# Bus-resistance budget of the dual-diode and rail-clamp network

## Network and premises

A signal pad is joined to the supply rail VDD by an upper diode (anode at the pad) and to the ground rail VSS by a lower diode (cathode at the pad). A rail clamp joins VDD to VSS. A positive discharge drives a current $i>0$ into the pad and out through a VSS pin, which is the zero of potential. The VDD pin is unconnected. The solutions rest on five premises.

1. The network has no inductance or capacitance, so its voltages follow the current without delay.
2. Every clamp is triggered from the start of the pulse to its end. At a current $i>0$ it drops $V_C+R_Ci$, with constants $V_C\ge 0$ and $R_C>0$.
3. The reverse-biased lower diode and the protected circuit carry no current.
4. The protected circuit lies between the pad and the point of the VSS rail next to the pad. It survives if and only if the voltage across it does not exceed the failure voltage $V_f$.
5. The diode parameters are constant during the pulse. The rails are uniform and keep their resistance, except where Problem 6 lets them heat up.

## Problem 1. The diode as a straight line

The upper diode obeys the Shockley law with saturation current $I_s$, ideality factor 1 and series resistance $R_s$:

$$v_d(i)=V_T\ln\left(1+\frac{i}{I_s}\right)+R_s i,\qquad V_T=\frac{k_BT_0}{q},$$

where $T_0$ is the chip temperature and $q$ the elementary charge.

(a) Find the parameters $V_D$ and $R_D$ of the tangent $V_D+R_Di$ at a chosen current $I_0>0$.

(b) Show that the tangent does not underestimate the diode voltage at any $i\ge0$.

### Solution

(a) The slope of the tangent is $dv_d/di$ at $I_0$, and its intercept is $v_d(I_0)-R_DI_0$:

$$R_D=R_s+\frac{V_T}{I_0+I_s},\qquad V_D=V_T\left[\ln\left(1+\frac{I_0}{I_s}\right)-\frac{I_0}{I_0+I_s}\right].\tag{1}$$

The series resistance cancels from the intercept. Since $\ln(1+y)>y/(1+y)$ for $y>0$, the intercept is positive.

(b) The second derivative,

$$\frac{d^2v_d}{di^2}=-\frac{V_T}{(i+I_s)^2},$$

is negative, so the curve is concave and lies on or below each of its tangents. Hence $v_d(i)\le V_D+R_Di$, with equality at $i=I_0$.

From here on the diode is piecewise linear: it carries no current below $V_D$ and drops $V_D+R_Di$ when it conducts. At a given current, a network that survives with this diode also survives with the curved characteristic.

## Problem 2. The pad voltage

The two rails run side by side along a coordinate $x$, with resistances per unit length $r_{DD}$ and $r_{SS}$. The pad is at $x=0$, a single clamp is at $x=L$, and the VSS pin is at $x=x_g$, with $0\le x_g\le L$.

(a) Find the voltage across the protected circuit at a current $i$, and identify the bus resistance that enters it.

(b) Which position of the pin gives the highest voltage?

### Solution

(a) By premise 3, and because the VDD pin is open, there is one current path. It leads from the pad through the upper diode, along VDD from $0$ to $L$, through the clamp, and back along VSS from $L$ to $x_g$. Following it backwards from the pin gives the potentials:

| Node | Potential |
|---|---|
| VSS at $x_g$ | $0$ |
| VSS at $L$ | $i\,r_{SS}(L-x_g)$ |
| VDD at $L$ | $V_C+i\,[R_C+r_{SS}(L-x_g)]$ |
| VDD at $0$ | $V_C+i\,[R_C+r_{SS}(L-x_g)+r_{DD}L]$ |

The pad lies higher than the last node by $V_D+R_Di$. The stretch of VSS between $0$ and $x_g$ carries no current, so the ground terminal of the protected circuit is at zero potential. The circuit therefore sees the whole pad voltage,

$$v_{\rm pad}=V_D+V_C+i\,(R_D+R_{\rm bus}+R_C),\tag{2}$$

where

$$R_{\rm bus}=r_{DD}L+r_{SS}(L-x_g).\tag{3}$$

Thus $R_{\rm bus}$ is the sum of the current-carrying parts of both rails. With the abbreviations

$$V_{\rm on}=V_D+V_C,\qquad R_t=R_D+R_{\rm bus}+R_C,$$

equation (2) reads $v_{\rm pad}=V_{\rm on}+R_ti$.

(b) Expression (3) decreases as $x_g$ grows. The highest voltage occurs for $x_g=0$, with the pin next to the pad, where

$$R_{\rm bus}=rL,\qquad r=r_{DD}+r_{SS}.$$

For two equal rails this is twice the value found with the pin at the clamp. All later layouts have the pin next to the pad.

## Problem 3. The budget

The current pulse has an arbitrary shape and the peak value $I$.

(a) Find the condition on $R_{\rm bus}$ for survival.

(b) For $V_f>V_{\rm on}$, find the peak current above which no bus meets the condition.

(c) Turn the condition into a layout rule for two equal rails of width $w$, thickness $h$ and resistivity $\rho_0$.

### Solution

(a) Since $R_t>0$, the voltage (2) increases with the current and is largest at the current peak. By premise 4 the circuit survives if and only if

$$V_D+V_C+I\,(R_D+R_{\rm bus}+R_C)\le V_f .$$

Subtracting $V_D+V_C$, dividing by $I>0$ and subtracting $R_D+R_C$ gives the **bus-resistance budget**

$$\boxed{R_{\rm bus}\le R_{\max}=\frac{V_f-V_D-V_C}{I}-R_D-R_C}\tag{4}$$

Under the five premises it is both necessary and sufficient. At equality the pad just reaches $V_f$, and with strict inequality it stays below $V_f$. The first term on the right is the total resistance that the path may have. The diode and the clamp take $R_D+R_C$ of it, and the remainder is available to the rails.

(b) The budget falls with increasing $I$ and vanishes at

$$I_c=\frac{V_f-V_D-V_C}{R_D+R_C}.\tag{5}$$

For $I>I_c$ it is negative. The diode and the clamp then drop more than $V_f$ by themselves, and no widening of the rails can protect the circuit.

(c) Each rail has the resistance $\rho_0/(wh)$ per unit length, so $r=2\rho_0/(wh)$. For $R_{\max}>0$, the condition $rL\le R_{\max}$ becomes

$$L\le L_{\max}=\frac{wh\,R_{\max}}{2\rho_0}.\tag{6}$$

For a given metal layer the budget thus limits the ratio $L/w$.

## Problem 4. Which current belongs in the budget?

The discharge source is a capacitor $C_H$, charged to $V_0>V_f$ and connected to the pad through a resistor $R_H$ at $t=0$. Assume $V_f>V_{\rm on}$.

(a) Find $i(t)$ and the peak pad voltage.

(b) The peak current depends on $R_{\rm bus}$, so it cannot be inserted in (4) before the bus is known. Find an equivalent budget with a current that is independent of the bus.

### Solution

(a) Let $u$ be the capacitor voltage minus $V_{\rm on}$. Kirchhoff's voltage law and charge conservation give

$$i=\frac{u}{R_H+R_t},\qquad C_H\frac{du}{dt}=-i .\tag{7}$$

With $u(0)=V_0-V_{\rm on}$ and constant $R_t$, the solution is

$$i(t)=Ie^{-t/\tau},\qquad I=\frac{V_0-V_{\rm on}}{R_H+R_t},\qquad \tau=(R_H+R_t)C_H .\tag{8}$$

The current and the pad voltage both peak at $t=0$, where

$$V_p=V_{\rm on}+R_tI=V_0-R_HI .\tag{9}$$

(b) At $t=0$ the operating point is the intersection of the rising characteristic $v_{\rm pad}(i)$ with the falling load line $V_0-R_Hi$. The load line takes the value $V_f$ at

$$I^*=\frac{V_0-V_f}{R_H}.\tag{10}$$

If $v_{\rm pad}(I^*)\le V_f$, the intersection lies at a current $I\ge I^*$, where the load line is at or below $V_f$. If $v_{\rm pad}(I^*)>V_f$, it lies at $I<I^*$, where the load line is above $V_f$. Survival is therefore equivalent to $v_{\rm pad}(I^*)\le V_f$, which is the budget (4) with $I$ replaced by $I^*$. When the bus uses up the whole budget, $I^*$ is the actual peak current.

This argument needs no more than a rising characteristic, so it also holds for the curved diode law of Problem 1. If the tangent is taken at $I_0=I^*$, line and curve agree at the one current that decides survival, and both give the same budget.

## Problem 5. A row of clamps

Identical clamps are placed at a pitch $p$ along a pair of rails that extends without end in both directions. The pad and the VSS pin lie at a distance $x$ from one clamp and $p-x$ from the next.

(a) Find the resistance that replaces $R_{\rm bus}+R_C$ in (2).

(b) Find the worst position of the pad and the largest pitch that protects every position.

### Solution

(a) All clamps have the same offset $V_C$. Subtracting $V_C$ from every potential on VDD therefore leaves a network of resistors, provided that every clamp conducts.

Cut both rails at any point to one side of the pad. No net current enters the part beyond the cut, so the two rails carry equal and opposite currents there. A section of length $p$ thus acts as one series resistance $rp$.

Let $Z$ be the resistance seen at a clamp looking away from the pad, that clamp included. It consists of $R_C$ in parallel with one section followed by the same $Z$:

$$Z=\frac{R_C\,(rp+Z)}{R_C+rp+Z}\quad\Longrightarrow\quad Z^2+rp\,Z-rp\,R_C=0 .$$

The positive root is

$$Z=\tfrac12\left[\sqrt{(rp)^2+4R_C\,rp}-rp\right].\tag{11}$$

From one clamp to the next, the voltage in excess of $V_C$ is multiplied by the positive factor $Z/(Z+rp)$. Every clamp therefore conducts, as was supposed.

The pad sees the two directions in parallel, so $R_{\rm bus}+R_C$ is replaced by

$$R_{\rm eq}(x)=\frac{(Z+rx)\,[Z+r(p-x)]}{2Z+rp}.\tag{12}$$

(b) The two factors in the numerator have a fixed sum, so their product is largest when they are equal, at $x=p/2$. There

$$R_{\rm eq}(p/2)=\frac{2Z+rp}{4}=\frac14\sqrt{(rp)^2+4R_C\,rp}.\tag{13}$$

The steps that led to (4) now give $R_{\rm eq}\le B$, with

$$B=\frac{V_f-V_D-V_C}{I}-R_D=R_{\max}+R_C .$$

For $B>0$, squaring gives $(rp)^2+4R_C\,rp\le16B^2$, and hence

$$p\le p_{\max}=\frac{2}{r}\left[\sqrt{R_C^2+4B^2}-R_C\right].\tag{14}$$

This pitch is positive for every $B>0$. Because the clamps share the current, a row can protect the pad in the range $-R_C<R_{\max}<0$, where a single clamp cannot.

## Problem 6. Does heating of the bus spoil the budget?

The rails of Problem 3(c) now keep all their Joule heat and have fixed dimensions. The current density $j$ is uniform over the cross-section of each segment, and the resistivity is

$$\rho=\rho_0[1+\beta(T-T_0)],\qquad \beta>0 .$$

The heat capacity per volume, $c(T)$, is that of a Debye solid with atom density $N$ and constant Debye temperature $\Theta$. The source is that of Problem 4, and the rails start at $T_0$.

(a) Find a sufficient condition for the pad voltage to remain largest at $t=0$.

(b) Bound the temperature rise.

### Solution

(a) The Debye heat capacity at the starting temperature is

$$c_0=9Nk_B\left(\frac{T_0}{\Theta}\right)^3\int_0^{\Theta/T_0}\frac{y^4e^y}{(e^y-1)^2}\,dy .\tag{15}$$

A mode of frequency $\omega$ contributes $k_B(z/\sinh z)^2$ to the heat capacity, with $z=\hbar\omega/(2k_BT)$. This increases with $T$, so $c\ge c_0$ throughout the pulse.

The heat balance $c\,dT/dt=\rho j^2$, together with $d\rho/dT=\beta\rho_0$, gives

$$\frac{d\ln\rho}{dt}=\frac{\beta\rho_0j^2}{c}\le\frac{\beta\rho_0\,i^2}{c_0w^2h^2},\tag{16}$$

since no segment carries more than the total current $i$. Equations (7) remain valid when $R_t$ depends on time, and they imply $i<V_0/R_H$. Therefore

$$\frac{d\ln\rho}{dt}\le\frac{\gamma}{R_HC_H},\qquad \gamma=\frac{\beta\rho_0C_HV_0^2}{c_0R_Hw^2h^2}.\tag{17}$$

The relative growth rate of a series combination is the mean of the rates of its members, weighted by their resistances. For a parallel combination it is the mean weighted by their conductances. Since $R_D$ and $R_C$ are constant, $d\ln R_t/dt$ obeys the bound (17) too, both for one clamp and for the row.

The pad voltage satisfies $v_{\rm pad}-V_{\rm on}=uR_t/(R_H+R_t)$. Its logarithmic derivative, with $du/dt$ taken from (7), is

$$\frac{d}{dt}\ln(v_{\rm pad}-V_{\rm on})=\frac{R_H}{R_H+R_t}\left[\frac{d\ln R_t}{dt}-\frac{1}{R_HC_H}\right].\tag{18}$$

For $\gamma\le1$ the bracket is not positive. The pad voltage is then largest at $t=0$, when the rails are still at $T_0$, so (4), (6) and (14) hold with the unheated resistivity $\rho_0$. As a condition on the width, $\gamma\le1$ reads

$$w\ge w_{\rm th}=\frac{V_0}{h}\sqrt{\frac{\beta\rho_0C_H}{c_0R_H}}.\tag{19}$$

(b) By (7), $i\,dt=-C_H\,du$, so that

$$\int_0^\infty i^2dt=C_H\int_0^{u(0)}\frac{u\,du}{R_H+R_t}\le\frac{C_HV_0^2}{2R_H}.$$

Integrating (16) then gives $\ln(\rho/\rho_0)\le\gamma/2$, or

$$T-T_0\le\frac{e^{\gamma/2}-1}{\beta}.\tag{20}$$

## Problem 7. The aluminium bus of a 0.35 µm mixed-signal chip

A pad of the chip is tested at $T_0$ = 300 K with a source of $C_H$ = 100 pF and $R_H$ = 1500 Ω. Each aluminium rail is $w$ = 20 µm wide and $h$ = 0.6 µm thick. The Debye temperature of aluminium is $\Theta$ = 428 K (compiled value, listed by Wikipedia). The following are assumed parameters of a model chip, so the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Failure voltage $V_f$ | 8 V |
| Diode saturation current $I_s$ | 10⁻¹⁵ A |
| Diode series resistance $R_s$ | 1 Ω |
| Clamp offset $V_C$ | 1 V |
| Clamp resistance $R_C$ | 2 Ω |
| Rail resistivity $\rho_0$ | 3 × 10⁻⁸ Ω m |
| Temperature coefficient $\beta$ | 0.004 K⁻¹ |
| Atom density $N$ | 6 × 10²⁸ m⁻³ |

(a) For $V_0$ = 2 kV, find the bus budget and the largest distance to a single clamp.

(b) An analogue pad has its single clamp $L$ = 1 mm away. Does it survive? What rail width does it need?

(c) Find the largest pitch of a row of clamps at the original width.

(d) Repeat (a) and (c) for $V_0$ = 4 kV.

(e) Check that heating leaves these answers unchanged, and state the design rules.

### Solution

(a) Equation (10) gives $I^*$ = 1.328 A. With $V_T$ = 25.9 mV, the tangent (1) at this current has $V_D$ = 0.874 V and $R_D$ = 1.019 Ω.

The voltage left for the resistances is $V_f-V_D-V_C$ = 6.126 V, so the whole path may have 4.613 Ω. Subtracting $R_D$ and $R_C$ as in (4) leaves

**$R_{\max}$ = 1.59 Ω.**

At this limit the diode drops 2.228 V, the clamp 3.656 V and the bus 2.116 V, which together make up $V_f$.

The two rails have $r=2\rho_0/(wh)$ = 5 Ω/mm. By (6), a single clamp must lie within $L_{\max}$ = 319 µm of the pad.

(b) The bus has $R_{\rm bus}=rL$ = 5 Ω, which exceeds the budget. Equations (8) and (9) give a peak current of 1.325 A and a peak pad voltage of 12.5 V. This is above $V_f$, so the circuit fails. Solving (6) for the width shows that each rail would need

$w\ge2\rho_0L/(hR_{\max})$ = 62.8 µm.

(c) Here $B=R_{\max}+R_C$ = 3.59 Ω, and (14) gives $p_{\max}$ = 2.18 mm. A rule that counted the nearest clamp alone would allow a pitch of $2L_{\max}$. Current sharing increases the allowed pitch by a factor of 3.43.

(d) The current is now $I^*$ = 2.661 A, and the tangent at this current has $V_D$ = 0.892 V and $R_D$ = 1.010 Ω. The ceiling (5) is $I_c$ = 2.03 A, which lies below $I^*$. Accordingly the budget is negative, $R_{\max}$ = −0.715 Ω, and a single clamp fails at any rail width.

The quantity $B$ = 1.29 Ω is still positive. A row of clamps therefore protects the pad if its pitch does not exceed $p_{\max}$ = 0.503 mm.

(e) Equation (15) gives $c_0$ = 2.25 × 10⁶ J/(m³ K). Equations (17), (19) and (20) then yield:

| Quantity | $V_0$ = 2 kV | $V_0$ = 4 kV |
|---|---|---|
| $\gamma$ | 0.0988 | 0.395 |
| $w_{\rm th}$ in µm | 6.29 | 12.6 |
| Bound on $T-T_0$ in K | 12.7 | 54.6 |

In both cases $\gamma<1$, and widening the rails as in (b) lowers $\gamma$ further. The pad voltage peaks at the start of the pulse, and the budgets calculated with $\rho_0$ stand.

How far apart may the clamps lie at other source voltages? The plot compares the pitch $p_{\max}$ of (14) with the pitch $2L_{\max}$ that the nearest clamp alone would allow, for the model chip with rails 20 µm wide and the diode tangent taken at $I^*$ for each $V_0$. Both fall as $V_0$ rises, but $2L_{\max}$ reaches zero at about 3.1 kV, where $I^*=I_c$, while a row that shares the current still protects the pad beyond this voltage at an ever smaller pitch.

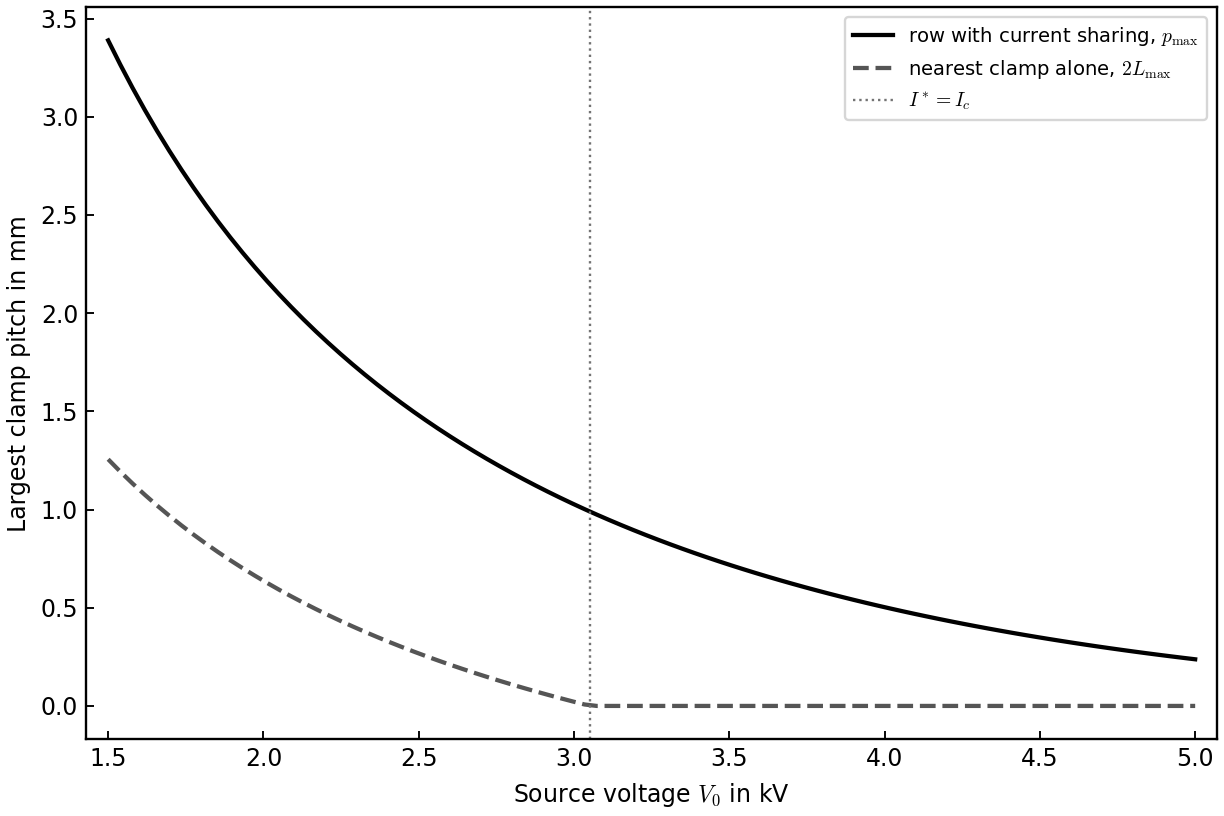

For the model chip at 2 kV, the VDD and VSS rails between pad and clamp may together have at most 1.59 Ω. With rails 20 µm wide, this requires a single clamp within 319 µm; alternatively, a row of clamps may be used with a pitch of at most 2.18 mm. At 4 kV no single clamp of this size suffices, and the pitch of the row must not exceed 0.503 mm.